# Two ways to choose the constants of a Rydberg series

The s levels of an alkali atom can be written as $E_n=-\dfrac{1}{2(n-\delta_n)^2}$ in hartree, where the quantum defect $\delta_n$ measures the effect of the core. The defect drifts slowly along the series, and two constants describe most of the drift:

$$\delta_n\simeq\delta_0+\frac{\delta_2}{(n-\delta_0)^2}.$$

One way to find $\delta_0$ and $\delta_2$ is a least-squares fit to known levels. The other is to solve for the electron's motion in the core near zero energy, the ionization threshold, and obtain the value and slope of the defect there. The figure tests both on a model potassium atom, whose outer electron moves in a fixed local potential. The errors are measured against the model's own computed levels, not against experiment.

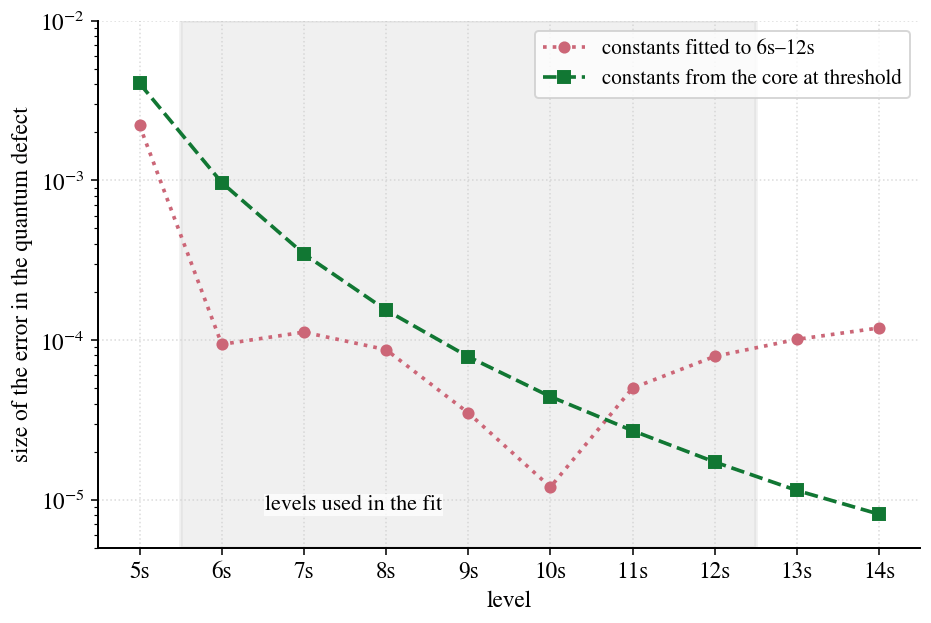

Follow the green squares first. Threshold constants are exact in the limit of high $n$, so their error comes only from the terms left out of the formula. The largest of these should fall as $(n-\delta_0)^{-4}$. With $\delta_0\approx2.30$, that predicts a drop from 10s to 14s by a factor of

$$\left(\frac{11.70}{7.70}\right)^4\approx5.3.$$

Read the two squares off the logarithmic axis and divide: the ratio agrees closely.

The fit has a different aim: to keep the sum of squared errors small over the whole grey band. At 6s the threshold constants miss by about $10^{-3}$, an error that would dominate the sum. The fit cuts it roughly tenfold by shifting both constants, and pays at the other end of the band. Find where the curves cross. To the right of that point, but still within the grey, are levels that the fit was given and yet describes less well than constants that were never adjusted to them.

Beyond the band the pink circles keep climbing. Their destination can be calculated. As $n$ grows, the $\delta_2$ term vanishes and only the error in $\delta_0$ remains. The fit gives $\delta_0=2.303354$, the threshold calculation $2.303575$, so the error approaches

$$2.303575-2.303354\approx2.2\times10^{-4}.$$

At 14s the circles are only about halfway there.

The choice therefore depends on the levels you need. To the left of the crossing, the fit is the better summary, but its small errors don't extend below the band: in the single step from 6s down to 5s, its error grows more than twentyfold. To extend the series towards ionization, use the threshold constants: each further step makes the terms they neglect less important.